# Bake-out of hydrogen from a plated film with reversible traps: limits and scaling

## Premises and groups

I take a cobalt film of thickness $L$ on a barrier-coated silicon wafer. The barrier at $x=0$ passes no hydrogen, and the open surface at $x=L$ is held at zero hydrogen. Free hydrogen, of concentration $c$, diffuses with coefficient $D$. Trapped hydrogen, of concentration $c_t$, sits still on $N_t$ trap sites per volume, one atom to a site:

$$\partial_t c = D\,\partial_x^2 c-\partial_t c_t,\qquad \partial_t c_t = k\,c\left(1-\frac{c_t}{N_t}\right)-p\,c_t .$$

Here $k$ is the capture rate into empty traps and $p$ the release rate. At the start $c=c_0$ throughout, with the traps in equilibrium with it. I want the remaining fraction $f(t)$ of all the hydrogen.

Seven quantities enter ($t,L,D,k,p,c_0,N_t$), with three independent dimensions (length, time, amount). Four groups remain:

$$\frac{Dt}{L^2},\qquad R=\frac kp,\qquad \beta=\frac pa\ \text{ with }\ a=\frac{\pi^2D}{4L^2},\qquad \varepsilon=\frac{Rc_0}{N_t}.$$

$R$ is the trapped-to-free ratio in dilute equilibrium, $\beta$ compares release with diffusion, and $\varepsilon$ measures trap filling.

## The base case: dilute, fast traps

For $\varepsilon\to0$ and $\beta\to\infty$, $c_t=Rc$ holds at each point, so

$$(1+R)\,\partial_t c=D\,\partial_x^2c .$$

Two groups merge into one, $\tau=Dt/[L^2(1+R)]$. The modes that satisfy both boundary conditions are $\cos(q_nx)$ with $q_n=(2n+1)\pi/(2L)$. Projecting the uniform start onto them and averaging over the film gives the weights $2/(q_nL)^2$, hence

$$f=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2\tau/4}.$$

The late law is the first term:

$$f\simeq\frac{8}{\pi^2}\exp\left[-\frac{\pi^2Dt}{4L^2(1+R)}\right].$$

## Time: early and late

**Late.** The second term divided by the first is $\tfrac19e^{-2\pi^2\tau}$. Solving for the time to reach a target $f$, with this term kept to first order, I get

$$t_f=\frac{4L^2(1+R)}{\pi^2D}\left[\ln\frac{8}{\pi^2f}+\frac19\left(\frac{\pi^2f}{8}\right)^{8}+\dots\right].$$

The correction carries the eighth power of the target because the second mode decays nine times as fast as the first.

**Early.** A Laplace transform in $\tau$, with variable $\sigma$, gives the lost fraction as $\sigma^{-3/2}\tanh\sqrt\sigma$. For large $\sigma$ I expand $\tanh\sqrt\sigma=1-2e^{-2\sqrt\sigma}+\dots$ and invert term by term:

$$f=1-2\sqrt{\frac{\tau}{\pi}}+4\sqrt\tau\;\mathrm{ierfc}\frac1{\sqrt\tau}-\dots,\qquad \mathrm{ierfc}\,z=\frac{e^{-z^2}}{\sqrt\pi}-z\,\mathrm{erfc}\,z .$$

The first two terms are those of a half-space. The third is the first sign of the blocked side, and it vanishes as $2\tau^{3/2}e^{-1/\tau}/\sqrt\pi$ for $\tau\to0$.

**Crossover.** I place it where the leading early and late forms are equal. Their difference, early minus late, has the slope $2e^{-\pi^2\tau/4}-1/\sqrt{\pi\tau}$. This is negative at every $\tau$, since $2\sqrt{\pi\tau}\,e^{-\pi^2\tau/4}$ peaks at $\sqrt{8/(\pi e)}<1$. The difference starts positive and ends negative, so there is one crossing, at $\tau_\times=$ 0.213, where both forms give $f=$ 0.479. The second mode there contributes 7.94 × 10⁻⁴ to $f$.

## Trapping ratio: weak and strong

Let $t_f^{(0)}$ be the bake time without traps. In the base case

$$t_f=t_f^{(0)}(1+R).$$

For $R\ll1$ the trap-free time gains the relative correction $R$. For $R\gg1$ the time is $t_f^{(0)}R$ with the relative correction $1/R$. The two leading forms meet at $R=1$, where half of the hydrogen is trapped.

To bring in temperature I assume $D=D_0e^{-E_m/k_BT}$ and equal vibrational factors for trap and lattice sites. With $N_L$ lattice sites per volume and binding energy $E_b$,

$$R=x_te^{E_b/k_BT},\qquad x_t=\frac{N_t}{N_L}.$$

With $D_0$, $E_m$, $E_b$ and $x_t$ independent of temperature, the apparent activation energy at a fixed target is

$$Q=\frac{\partial\ln t_f}{\partial(1/k_BT)}=E_m+\frac{R}{1+R}E_b .$$

It runs from $E_m+RE_b$ on the weak side to $E_m+E_b-E_b/R$ on the strong side. The crossover $R=1$ lies at $T_\times=E_b/[k_B\ln(1/x_t)]$. An Arrhenius line drawn through data on both sides of $T_\times$ therefore mixes two slopes.

## Trap release: fast and slow

I now keep $\varepsilon\to0$ but let $\beta$ be finite. For one spatial mode with diffusion rate $a_n=Dq_n^2$, a decay $e^{-st}$ requires

$$s^2-(a_n+k+p)s+a_np=0 .$$

Rearranged for the slow root, this reads $a_n=s+ks/(p-s)$. The right side grows with $s$, so $s$ rises from zero to $p$ as $a_n$ goes from zero to infinity. Two things follow: the lowest mode, $a_0=a$, controls the late decay, and no slow root exceeds the release rate. For the lowest mode

$$\frac sa=\frac{1+(1+R)\beta-\sqrt{[1+(1+R)\beta]^2-4\beta}}{2}.$$

**Fast release**, $\beta(1+R)\gg1$:

$$s=\frac{a}{1+R}\left[1-\frac{R}{\beta(1+R)^2}+\dots\right].$$

The weight of this root in the mode's total hydrogen is $A=[s_+-a/(1+R)]/(s_+-s)$, where $s_+$ is the fast root. This follows from the initial total and its initial slope. Inserting the expansion gives $A=1-R/[\beta^2(1+R)^4]+\dots$, so to first order in $1/\beta$ finite release changes the rate and leaves the prefactor $8/\pi^2$ alone.

**Slow release**, $\beta\to0$:

$$s=p\,(1-R\beta+\dots),\qquad A\to\frac{R}{1+R}.$$

Every mode has $a_n\ge a$, so all slow roots tend to $p$, and the weights $8/[(2n+1)^2\pi^2]$ add up to 1. At fixed $pt>0$ this leaves

$$f\to\frac{R}{1+R}\,e^{-pt}.$$

The free hydrogen has gone, and the traps empty at their own pace. For a target $f<R/(1+R)$, the bake time in this limit is $p^{-1}\ln\{R/[(1+R)f]\}$, which does not depend on $L$.

**Crossover.** The two leading rates, $a/(1+R)$ and $p$, are equal at $\beta=1/(1+R)$, that is, at the thickness

$$L_\times=\frac{\pi}{2}\sqrt{\frac{D}{p(1+R)}} .$$

There the true rate is $1/[1+\sqrt{R/(1+R)}]$ times either asymptote. This factor lies between 1 for weak trapping and 1/2 for strong trapping.

If I assume $p=\nu e^{-(E_m+E_b)/k_BT}$ with a constant attempt rate $\nu$, the migration energy cancels:

$$L_\times=\frac{\pi}{2}\sqrt{\frac{D_0}{\nu\,(x_t+e^{-E_b/k_BT})}}<\frac{\pi}{2}\sqrt{\frac{D_0}{\nu x_t}} .$$

Cooling slows the release, but it slows diffusion as well and raises $R$. The crossover thickness therefore has a ceiling that no temperature exceeds.

## Trap filling: dilute and saturated

With fast release and finite $\varepsilon$, equilibrium gives $c_t=Rc/(1+\varepsilon u)$, where $u=c/c_0$. The diffusion equation becomes

$$C(u)\,\partial_tu=D\,\partial_x^2u,\qquad C(u)=1+\frac{R}{(1+\varepsilon u)^2}.$$

For $\varepsilon u\ll1$ the capacity is $C=1+R-2R\varepsilon u+\dots$. For $\varepsilon u\gg1$ it is $C=1+R/(\varepsilon u)^2-\dots$: nearly full traps hardly exchange hydrogen when $c$ changes. The crossover at the start of the bake is $\varepsilon=1$, where half of the trap sites are filled.

I can bound the effect on time without solving the nonlinear equation. Starting from a uniform film, $u$ falls with time at each point. By the comparison principle a larger capacity then keeps $u$ higher. Since $0\le u\le1$, the time for the free hydrogen to fall to a set fraction lies between the results for two constant capacities:

$$1+\frac{R}{(1+\varepsilon)^2}\ \le\ C\ \le\ 1+R .$$

The relative width of this bracket is $2\varepsilon R/(1+R)$ to first order in $\varepsilon$. For $\varepsilon\to\infty$ it opens to the whole range from $t_f^{(0)}$ to $t_f^{(0)}(1+R)$.

If I restart the clock late in the bake, the largest $\varepsilon u$ left in the film takes the place of $\varepsilon$, and the bracket closes on $1+R$. The late exponent is thus the dilute one whatever the initial filling.

## Numbers for the model film

The film is 1000 nm thick and is baked at 200 °C (473.15 K) to a target $f=$ 0.01. All transport and trap parameters are assumed, so the results belong to this model film:

- $D_0=$ 5 × 10⁻⁷ m²/s and $E_m=$ 0.5 eV (assumed)
- $E_b=$ 0.4 eV and $x_t=$ 0.001 (assumed)
- $\nu=$ 10¹³ s⁻¹ (assumed)
- $c_0/N_L=$ 10⁻⁶ (assumed)

They give $D=$ 2.36 × 10⁻¹² m²/s, $R=$ 18.2 and $p=$ 2590 s⁻¹. The position of the film in each group is then:

| Parameter | Crossover | Model film | Regime |
|---|---|---|---|
| remaining fraction | 0.479 | 0.01 | late, one mode |
| trapping ratio $R$ | 1 | 18.2 | strong trapping |
| temperature | 672 K | 473.15 K | strong trapping |
| thickness | 10.8 nm | 1000 nm | fast release |
| filling $\varepsilon$ | 1 | 0.0182 | dilute |

The late law gives a bake time

$$t_f=\frac{4L^2(1+R)}{\pi^2D}\ln\frac{8}{\pi^2f}$$

of 14.5 s, against 0.754 s for the same film without traps. The early regime ends after 1.73 s.

The corrections to this time are:

- Finite release lengthens it by the fraction $R/[\beta(1+R)^2]=$ 1.1 × 10⁻⁴.
- Trap filling gives the free-hydrogen time a bracket of relative width 0.034, lying below the dilute value.

The apparent activation energy at the bake temperature is 0.879 eV. The ceiling on the crossover thickness is 11.1 nm, below the film thickness, so in this model the film stays on the fast-release side at every temperature. Its bake time scales as $L^2$: doubling the thickness multiplies the time by four.

The plot below shows the late decay rate $s$ of the lowest mode against film thickness for dilute traps, with the temperature held at 473.15 K and the other parameters as in the model film. The full root follows the release rate $p$ in thin films and the diffusion law $a/(1+R)\propto L^{-2}$ in thick ones. At $L_\times=$ 10.8 nm, where the two limits cross, it lies below them by a factor of 0.507.

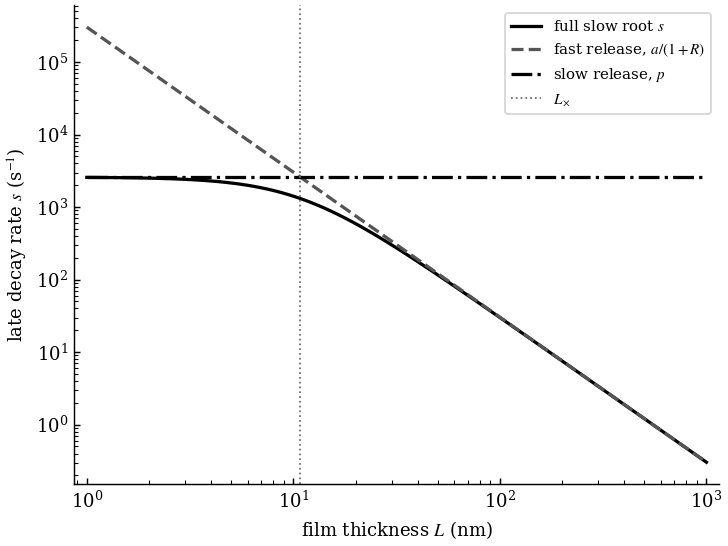

